\section*{Majorana reduction of spin $j$ to spin $1/2$}

\subsection*{Conventions and statement}

\paragraph{Which Hamiltonian.}
Angular momentum is measured in units of $\hbar$, so that $[J_x,J_y]=iJ_z$ and cyclically. A multiplet of fixed $j\ge 1/2$ has the basis $|m\rangle$, $m=j,j-1,\dots,-j$. With $J_\pm=J_x\pm iJ_y$ and Condon--Shortley phases,
\begin{equation}\label{eq:ladder}
J_z|m\rangle=m|m\rangle,\qquad
J_\pm|m\rangle=\sqrt{(j\mp m)(j\pm m+1)}\,|m\pm1\rangle .
\end{equation}
The magnetic field $\mathbf B(t)$ is a prescribed, real, piecewise continuous function of time. With the gyromagnetic ratio $\gamma$, the Hamiltonian and the propagator $U(t)$ obey
\begin{equation}\label{eq:schr}
H=-\hbar\gamma\,\mathbf B\cdot\mathbf J=\hbar\,\boldsymbol\omega\cdot\mathbf J,\qquad
i\dot U=(\boldsymbol\omega\cdot\mathbf J)\,U,\qquad U(0)=1,
\end{equation}
where $\boldsymbol\omega(t)=-\gamma\mathbf B(t)$. This linear system has a unique solution. The transition probability is $P(m\to m')=|U_{m'm}|^2$, with both projections taken along the fixed $z$ axis.

\paragraph{Which spin $1/2$.}
The reference system is a spin $1/2$ with the same $\boldsymbol\omega(t)$: the same field and the same $\gamma$. Its generator $\boldsymbol\omega\cdot\boldsymbol\sigma/2$ is Hermitian and traceless, so its propagator $u$ is unitary with unit determinant. In the basis $(\uparrow,\downarrow)$,
\begin{equation}\label{eq:u}
u=\begin{pmatrix}a&-b^*\\ b&a^*\end{pmatrix},\qquad |a|^2+|b|^2=1 .
\end{equation}
With $\omega_\pm=\omega_x\pm i\omega_y$, $a(0)=1$ and $b(0)=0$,
\begin{equation}\label{eq:ab}
i\dot a=\tfrac12(\omega_z a+\omega_- b),\qquad
i\dot b=\tfrac12(\omega_+ a-\omega_z b).
\end{equation}
The flip probability $p=|b|^2$ defines an angle $\alpha$ through
\begin{equation}\label{eq:alpha}
\sin^2(\alpha/2)=p,\qquad 0\le\alpha\le\pi .
\end{equation}

\paragraph{What is to be shown.}
Define the Wigner matrix by $d^j_{m'm}(\alpha)=\langle m'|e^{-i\alpha J_y}|m\rangle$. The Majorana reduction states that
\begin{equation}\label{eq:main}
P(m\to m')=\bigl|d^j_{m'm}(\alpha)\bigr|^2 ,
\end{equation}
and that for the initial state $m=j$ this becomes
\begin{equation}\label{eq:binom}
P(j\to m')=\binom{2j}{j-m'}\,p^{\,j-m'}(1-p)^{\,j+m'} .
\end{equation}

\subsection*{First derivation: a symmetric product of $2j$ spins}

\paragraph{Why the symmetric states form a spin $j$.}
Take $N=2j$ auxiliary spins $1/2$ with total spin $\mathbf S=\frac12\sum_{l=1}^N\boldsymbol\sigma^{(l)}$. Let $|\Sigma_r\rangle$ be the sum, with unit coefficients, of the $\binom Nr$ product states that have $r$ spins down. It is an eigenvector of $S_z$ with eigenvalue $j-r$. A product state with $r+1$ spins down is reached by lowering from $r+1$ different product states, and one with $r-1$ spins down is reached by raising from $N-r+1$ of them. Hence
\begin{equation}\label{eq:count}
S_-|\Sigma_r\rangle=(r+1)|\Sigma_{r+1}\rangle,\qquad
S_+|\Sigma_r\rangle=(N-r+1)|\Sigma_{r-1}\rangle .
\end{equation}
Normalise these sums by setting
\begin{equation}\label{eq:sym}
|m\rangle=\binom Nr^{-1/2}|\Sigma_r\rangle,\qquad r=j-m .
\end{equation}
The coefficients in \eqref{eq:count} then become $\sqrt{(r+1)(N-r)}=\sqrt{(j+m)(j-m+1)}$ and $\sqrt{r(N-r+1)}=\sqrt{(j-m)(j+m+1)}$. They are those of \eqref{eq:ladder}. The $N+1$ symmetric states therefore span a subspace that $\mathbf S$ maps into itself, and on it $\mathbf S$ has the matrices of $\mathbf J$.

\paragraph{Why time ordering causes no difficulty.}
Let each auxiliary spin evolve with $u(t)$. By the product rule, the derivative of $u^{\otimes N}=u\otimes\dots\otimes u$ is a sum of $N$ terms, in each of which one factor is differentiated:
\begin{equation}\label{eq:product}
i\frac{d}{dt}u^{\otimes N}
=\sum_{l=1}^N\tfrac12\,\boldsymbol\omega\cdot\boldsymbol\sigma^{(l)}\,u^{\otimes N}
=(\boldsymbol\omega\cdot\mathbf S)\,u^{\otimes N}.
\end{equation}
On the symmetric subspace this is \eqref{eq:schr}, with the same initial value. By uniqueness, $U$ is the restriction of $u^{\otimes N}$ to that subspace. Hamiltonians at different times were never interchanged in this step; their ordering is contained in $a$ and $b$.

\paragraph{How to do the bookkeeping.}
Represent each product state with $r$ spins down by the monomial $x^{N-r}y^r$, and extend the rule linearly. The state \eqref{eq:sym} becomes $\binom{2j}{j-m}^{1/2}x^{j+m}y^{j-m}$, so different symmetric states have different polynomials. According to \eqref{eq:u}, the propagator replaces $x$ by $ax+by$ and $y$ by $-b^*x+a^*y$ in every factor. Thus
\begin{equation}\label{eq:gen}
\sum_{m'}U_{m'm}\binom{2j}{j-m'}^{1/2}x^{j+m'}y^{j-m'}
=\binom{2j}{j-m}^{1/2}(ax+by)^{j+m}(-b^*x+a^*y)^{j-m}.
\end{equation}
Take $y$ from $k$ factors of the first bracket. To reach the power $x^{j+m'}$, one must take $x$ from $k+m'-m$ factors of the second. Comparison of coefficients gives
\begin{equation}\label{eq:amp}
U_{m'm}=\sum_k C_k\,a^{\,j+m-k}\,b^{\,k}\,(-b^*)^{k+m'-m}\,(a^*)^{j-m'-k},
\end{equation}
with
\begin{equation}\label{eq:Ck}
C_k=\binom{2j}{j-m}^{1/2}\binom{2j}{j-m'}^{-1/2}\binom{j+m}{k}\binom{j-m}{k+m'-m}.
\end{equation}
The integer $k$ runs from $\max(0,m-m')$ to $\min(j+m,j-m')$.

\paragraph{Why the phases of $a$ and $b$ drop out.}
Write $a=e^{i\eta_a}\cos(\alpha/2)$ and $b=e^{i\eta_b}\sin(\alpha/2)$, in agreement with \eqref{eq:alpha}. In term $k$ of \eqref{eq:amp}, the phase $\eta_a$ is multiplied by $(j+m-k)-(j-m'-k)=m+m'$, and $\eta_b$ by $k-(k+m'-m)=m-m'$. Neither multiplier contains $k$, so the phase factor comes out of the sum:
\begin{equation}\label{eq:phase}
U_{m'm}=e^{i(m+m')\eta_a+i(m-m')\eta_b}\,D_{m'm}(\alpha),
\end{equation}
where $D_{m'm}$ is the real function
\begin{equation}\label{eq:dsum}
D_{m'm}(\alpha)=\sum_k(-1)^{k+m'-m}\,C_k
\Bigl(\cos\frac\alpha2\Bigr)^{2j+m-m'-2k}
\Bigl(\sin\frac\alpha2\Bigr)^{2k+m'-m}.
\end{equation}

\paragraph{Why the remaining sum is the Wigner matrix.}
Equation \eqref{eq:phase} holds for every field, so it may be applied to a constant $\boldsymbol\omega$ along $+y$ that acts for the time $\alpha/|\boldsymbol\omega|$. For this field $U=e^{-i\alpha J_y}$, while $a=\cos(\alpha/2)$ and $b=\sin(\alpha/2)$ have $\eta_a=\eta_b=0$. Therefore $D_{m'm}=d^j_{m'm}$, and the squared modulus of \eqref{eq:phase} is \eqref{eq:main}.

For $m=j$ the last binomial coefficient in \eqref{eq:Ck} leaves the single term $k=j-m'$:
\begin{equation}\label{eq:top}
U_{m'j}=\binom{2j}{j-m'}^{1/2}a^{\,j+m'}\,b^{\,j-m'} .
\end{equation}
Its squared modulus is \eqref{eq:binom}. This completes the first derivation.

\paragraph{When the flips may be counted like coin tosses.}
The state $m=j$ is a product state, and it remains one under $u^{\otimes N}$. Equation \eqref{eq:binom} is accordingly the distribution of $2j$ independent flips of probability $p$. For $|m|<j$, several values of $k$ can lead to the same final state, and their amplitudes add. For $j=1$, equation \eqref{eq:amp} gives $U_{00}=|a|^2-|b|^2$, so that $P(0\to0)=(1-2p)^2$. Adding the probabilities of no flip and of two opposite flips would give $(1-p)^2+p^2$. At $p=1/2$ the first expression is $0$ and the second is $1/2$.

\subsection*{Second derivation: a conserved spin projection}

\paragraph{Which classical motion is involved.}
This route starts again from \eqref{eq:schr} and uses no auxiliary spins. Let a real vector $\mathbf n(t)$ precess according to
\begin{equation}\label{eq:prec}
\dot{\mathbf n}=\boldsymbol\omega\times\mathbf n .
\end{equation}
Its length is constant because $\mathbf n\cdot\dot{\mathbf n}=0$. The equation does not contain $j$.

\paragraph{Why a classical vector controls the quantum state.}
The commutation relations give
\begin{equation}\label{eq:comm}
[\boldsymbol\omega\cdot\mathbf J,\;\mathbf n\cdot\mathbf J]=i\,(\boldsymbol\omega\times\mathbf n)\cdot\mathbf J .
\end{equation}
Using \eqref{eq:schr} and its adjoint, one finds
\begin{equation}\label{eq:inv}
\frac{d}{dt}\bigl(U^\dagger\,\mathbf n\cdot\mathbf J\,U\bigr)
=U^\dagger\bigl(\dot{\mathbf n}\cdot\mathbf J+i[\boldsymbol\omega\cdot\mathbf J,\mathbf n\cdot\mathbf J]\bigr)U
=U^\dagger(\dot{\mathbf n}-\boldsymbol\omega\times\mathbf n)\cdot\mathbf J\,U=0 .
\end{equation}
Since $U$ is unitary, this integrates to
\begin{equation}\label{eq:transport}
U(t)\,\bigl(\mathbf n(0)\cdot\mathbf J\bigr)\,U^\dagger(t)=\mathbf n(t)\cdot\mathbf J .
\end{equation}
Choose $\mathbf n(0)=\mathbf e_z$ and let both sides act on $U|m\rangle$:
\begin{equation}\label{eq:eig}
\bigl(\mathbf n(t)\cdot\mathbf J\bigr)\,U|m\rangle=m\,U|m\rangle .
\end{equation}
The evolving state keeps the sharp projection $m$ along the moving axis $\mathbf n(t)$. This axis is the solution of \eqref{eq:prec} and need not point along the field, so no adiabatic condition has entered.

\paragraph{Why the eigenvalue fixes the state.}
Write $\mathbf n(t)=(\sin\theta\cos\varphi,\sin\theta\sin\varphi,\cos\theta)$ with $0\le\theta\le\pi$. The operator
\begin{equation}\label{eq:W}
W=e^{-i\varphi J_z}e^{-i\theta J_y}
\end{equation}
is itself a propagator of the form \eqref{eq:schr}, for two successive constant fields. Under \eqref{eq:prec} these turn $\mathbf e_z$ by $\theta$ about $y$ and then by $\varphi$ about $z$, which brings it to $\mathbf n(t)$. Equation \eqref{eq:transport} therefore gives $WJ_zW^\dagger=\mathbf n\cdot\mathbf J$. The eigenvalues of $J_z$ in one multiplet are nondegenerate, and so are those of $\mathbf n\cdot\mathbf J$. The two normalised eigenvectors $U|m\rangle$ and $W|m\rangle$ thus agree up to a phase $\chi_m$:
\begin{equation}\label{eq:route2}
U|m\rangle=e^{i\chi_m}W|m\rangle,\qquad
U_{m'm}=e^{i\chi_m-im'\varphi}\,d^j_{m'm}(\theta).
\end{equation}

\paragraph{Why the polar angle is $\alpha$.}
The angle $\theta$ comes from \eqref{eq:prec} and is the same for every $j$. It can therefore be identified at $j=1/2$. There $\sigma_y^2=1$ gives $e^{-i\theta\sigma_y/2}=\cos(\theta/2)-i\sigma_y\sin(\theta/2)$, and \eqref{eq:route2} yields $p=\sin^2(\theta/2)$. Hence
\begin{equation}\label{eq:nz}
\theta=\alpha,\qquad n_z=\cos\alpha=1-2p ,
\end{equation}
and the squared modulus of \eqref{eq:route2} is \eqref{eq:main}. The angle $\alpha$ is the tilt, at time $t$, of a classical moment that started along $z$.

\paragraph{How the binomial law follows without counting.}
Put $c=\cos(\alpha/2)$ and $s=\sin(\alpha/2)$, and write $\tilde A=e^{-i\alpha J_y}Ae^{i\alpha J_y}$ for any operator $A$. By \eqref{eq:transport}, $\tilde J_z=J_z\cos\alpha+J_x\sin\alpha$, $\tilde J_x=J_x\cos\alpha-J_z\sin\alpha$ and $\tilde J_y=J_y$. In terms of ladder operators,
\begin{equation}\label{eq:tilde}
\tilde J_z=(c^2-s^2)J_z+sc\,(J_++J_-),\qquad
\tilde J_\pm=c^2J_\pm-s^2J_\mp-2sc\,J_z .
\end{equation}
The vector $|v\rangle=e^{-i\alpha J_y}|j\rangle$ satisfies $\tilde J_z|v\rangle=j|v\rangle$ and $\tilde J_+|v\rangle=0$. Multiply the first condition by $s$ and the second by $c$, and add them. The operator $J_-$ cancels, leaving
\begin{equation}\label{eq:first}
c\,J_+|v\rangle=s\,(j+J_z)|v\rangle .
\end{equation}
The components $v_{m'}=d^j_{m'j}(\alpha)$ are real, because $-iJ_y$ is a real matrix. For $\alpha<\pi$ and $m'>-j$, equations \eqref{eq:ladder} and \eqref{eq:first} give
\begin{equation}\label{eq:rec}
v_{m'-1}=\frac sc\,\sqrt{\frac{j+m'}{j-m'+1}}\;v_{m'} .
\end{equation}
After $r$ steps down from $m'=j$, the factors under the root have multiplied to $2j(2j-1)\cdots(2j-r+1)/r!$, so that $v_{j-r}=\binom{2j}{r}^{1/2}(s/c)^r\,v_j$. By the binomial theorem, normalisation requires $v_j^2(1+s^2/c^2)^{2j}=1$. Continuity from $v_j=1$ at $\alpha=0$ selects $v_j=c^{2j}$. Thus
\begin{equation}\label{eq:column}
d^j_{m'j}(\alpha)=\binom{2j}{j-m'}^{1/2}c^{\,j+m'}s^{\,j-m'} ,
\end{equation}
which extends to $\alpha=\pi$ by continuity. Its square is \eqref{eq:binom}. The other columns follow one by one: $\tilde J_-$ from \eqref{eq:tilde}, applied to column $m$, gives $\sqrt{(j+m)(j-m+1)}$ times column $m-1$. This completes the second derivation.

\paragraph{Mean and variance need no Wigner matrix.}
From \eqref{eq:transport} and \eqref{eq:W}, $W^\dagger J_zW=J_z\cos\alpha-J_x\sin\alpha$. In the state $|m\rangle$, the operators $J_x$ and $J_xJ_z+J_zJ_x$ have zero mean, and $\langle J_x^2\rangle=[j(j+1)-m^2]/2$. With $\sin^2\alpha=4p(1-p)$, the final projection has
\begin{equation}\label{eq:moments}
\langle m'\rangle=m\,(1-2p),\qquad
\operatorname{Var}m'=2\,[\,j(j+1)-m^2\,]\,p(1-p).
\end{equation}
For $m\ne0$, the mean thus determines $p$ and with it the whole distribution.

\paragraph{Where the undetermined phase comes from.}
Insert $e^{i\chi_m}W|m\rangle$ into the Schr\"odinger equation and project on $W|m\rangle$. On any interval with $0<\theta<\pi$,
\begin{equation}\label{eq:chi}
\dot\chi_m=\langle m|\,iW^\dagger\dot W-W^\dagger(\boldsymbol\omega\cdot\mathbf J)W\,|m\rangle
=m\,(\dot\varphi\cos\theta-\boldsymbol\omega\cdot\mathbf n).
\end{equation}
The integral of the first term is geometric: it depends on the path of $\mathbf n$ and not on the speed along it. The second term is $-\langle H\rangle/\hbar$, the rate of the dynamical phase. Neither enters \eqref{eq:main}.

\subsection*{What each route assumes}

\paragraph{Premises common to both.}
The motion stays within one multiplet, the Hamiltonian is linear in $\mathbf J$, and its coefficients are prescribed functions of time. The reference spin has the same $\boldsymbol\omega(t)$. Neither route restricts the strength of the field or its rate of change. Analysis along a tilted axis is included, because the rotation that brings this axis to $z$ is the propagator of one more constant field. The probability $p$ must then refer to the same tilted axis.

\paragraph{Premises of the first route.}
It uses the matrix elements \eqref{eq:ladder} and the uniqueness of the solution of \eqref{eq:schr}. It does not assume that the system consists of $2j$ particles, since equality of the matrices is all that \eqref{eq:product} needs. Linearity enters as the statement that each auxiliary spin evolves separately. A quadratic term such as $S_z^2=N/4+\frac12\sum_{k<l}\sigma_z^{(k)}\sigma_z^{(l)}$ would couple them.

A real $\boldsymbol\omega$ is needed for the form \eqref{eq:u}, but not for the product rule. Equation \eqref{eq:gen} therefore holds for complex $\boldsymbol\omega$ too, with the two columns of $u$ in place of $(a,b)$ and $(-b^*,a^*)$. The route delivers amplitudes with their phases. In particular, \eqref{eq:amp} is homogeneous of degree $2j$, so $u\to-u$ multiplies $U$ by $(-1)^{2j}$.

\paragraph{Premises of the second route.}
It uses the commutation relations, a real $\boldsymbol\omega$ and the nondegeneracy of $J_z$. Reality makes $U$ unitary and keeps $\mathbf n$ on the unit sphere. Nondegeneracy turns the eigenvalue equation \eqref{eq:eig} into the statement \eqref{eq:route2} about states. The matrix elements \eqref{eq:ladder} serve to write out the columns, and the spin $1/2$ serves to express $\theta$ through $p$. The final direction $\mathbf n(t)$ fixes all probabilities, while the phases require the further integration \eqref{eq:chi}.

Linearity enters through \eqref{eq:comm}, whose right side is again linear in $\mathbf J$. A term $J_z^2$ would produce $i[J_z^2,J_x]=-(J_yJ_z+J_zJ_y)$, which for $j\ge1$ no choice of $\dot{\mathbf n}$ in \eqref{eq:inv} can cancel.

\paragraph{The result itself needs linearity.}
Take $j=1$ and $H=\hbar qJ_x^2$ with constant $q$. The combinations $|1\rangle+|{-1}\rangle$ and $|1\rangle-|{-1}\rangle$ are eigenvectors of $J_x^2$ with eigenvalues $1$ and $0$. Starting from $m=1$, the populations of $m'=1,0,-1$ are therefore $\cos^2(qt/2)$, $0$ and $\sin^2(qt/2)$. At $qt=\pi/2$ they are $1/2$, $0$, $1/2$. No $p$ reproduces them in \eqref{eq:binom}, since $2p(1-p)=0$ would put all population into one state.

\paragraph{The result refers to one field history.}
Suppose that the field varies from one repetition to the next, so that $p$ has mean $\bar p$ and variance $\operatorname{Var}p$. For $m=j$, add the mean of the variance in \eqref{eq:moments} to the variance of the mean:
\begin{equation}\label{eq:mix}
\operatorname{Var}m'=2j\,\bar p(1-\bar p)+2j(2j-1)\operatorname{Var}p .
\end{equation}
For $j\ge1$ and $\operatorname{Var}p>0$, this exceeds the variance of the binomial law with the same mean. The average must then be taken over \eqref{eq:binom} and cannot be replaced by inserting $\bar p$.

\subsection*{The premises applied to the Cs $F=4$ manifold}

\paragraph{The model.}
Treat the nine Zeeman states as a closed multiplet with $j=F=4$ and $H=g_F\mu_B\,\mathbf B\cdot\mathbf F$, with an assumed $g_F=0.25$. The model contains no coupling to another hyperfine level and no term nonlinear in $\mathbf F$, and the numbers below are the model's. Here $\gamma=-g_F\mu_B/\hbar$. The first route uses eight auxiliary spins, each with this $\gamma$.

Apply the rotating field $\mathbf B=(B_1\cos\Omega t,\,B_1\sin\Omega t,\,B_0)$. Define $\omega_{0,1}=g_F\mu_BB_{0,1}/\hbar$, the detuning $\delta=\omega_0-\Omega$ and $\Lambda=\sqrt{\omega_1^2+\delta^2}$. Then $\omega_z=\omega_0$ and $\omega_\pm=\omega_1e^{\pm i\Omega t}$, and substitution shows that \eqref{eq:ab} is solved by
\begin{equation}\label{eq:rabi}
a=e^{-i\Omega t/2}\Bigl(\cos\frac{\Lambda t}{2}-\frac{i\delta}{\Lambda}\sin\frac{\Lambda t}{2}\Bigr),\qquad
b=-\frac{i\omega_1}{\Lambda}\,e^{i\Omega t/2}\sin\frac{\Lambda t}{2}.
\end{equation}
Hence $p=(\omega_1/\Lambda)^2\sin^2(\Lambda t/2)$.

\paragraph{One number gives all nine populations.}
Take $B_0=0.01$~mT, $B_1=0.001$~mT, $\delta/2\pi=2$~kHz and $t=0.06$~ms. Then $\omega_0/2\pi=35.0$~kHz, $\omega_1/2\pi=3.50$~kHz and $p=0.3575$, so that $\alpha=73.4^\circ$. Equations \eqref{eq:binom} and \eqref{eq:dsum} give the populations reached from $m=4$ and from $m=0$:
\begin{center}
\begin{tabular}{rcc}
$m'$ & $P(4\to m')$ & $P(0\to m')$\\
\hline
$4$ & 0.0290 & 0.1949\\
$3$ & 0.1293 & 0.1378\\
$2$ & 0.2517 & 0.0246\\
$1$ & 0.2801 & 0.1379\\
$0$ & 0.1949 & 0.0099\\
$-1$ & 0.0867 & 0.1379\\
$-2$ & 0.0241 & 0.0246\\
$-3$ & 0.0038 & 0.1378\\
$-4$ & 0.0003 & 0.1949
\end{tabular}
\end{center}
By \eqref{eq:moments}, the first distribution has mean $1.14$ and variance $1.84$. The second has mean zero and variance $9.19$.

\paragraph{What inversion of the manifold requires.}
Transfer from $m=4$ to $m'=-4$ has probability $p^8$. At the chosen detuning, the largest $p$ over all pulse lengths is $(\omega_1/\Lambda)^2=0.754$, which limits the transfer to $0.104$. A transfer of at least $0.99$ requires $p\ge0.99874$.

Compared with the reference spin $1/2$, the $F=4$ manifold tolerates much less detuning if it is to be inverted. The plot shows the largest transfer from $m=j$ to $m'=-j$ over all pulse lengths, $(\omega_1/\Lambda)^{4j}$, against $\delta/2\pi$ for $j=1/2$, $1$ and $4$ at fixed $\omega_1/2\pi=3.50$~kHz. All three curves reach $1$ on resonance, but the transfer has fallen to $1/2$ at $\delta/2\pi=1.05$~kHz for $j=4$, against $3.50$~kHz for the spin $1/2$.

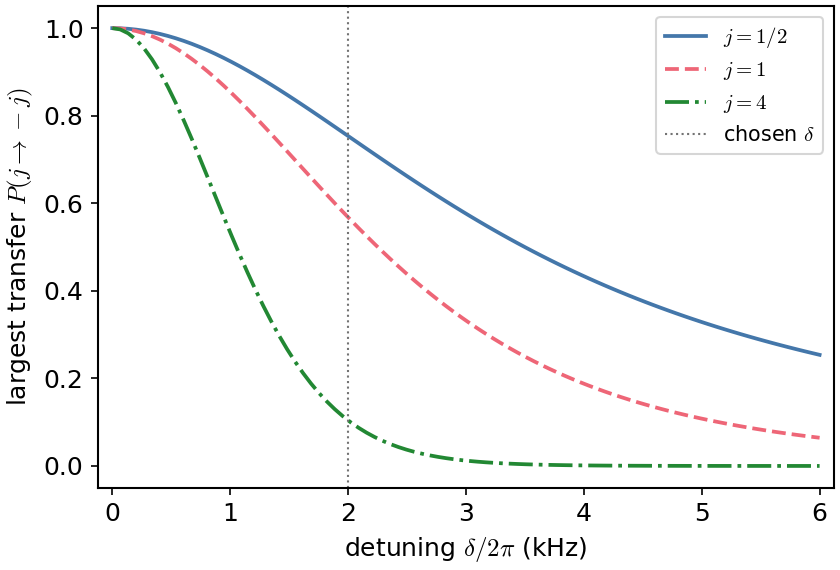

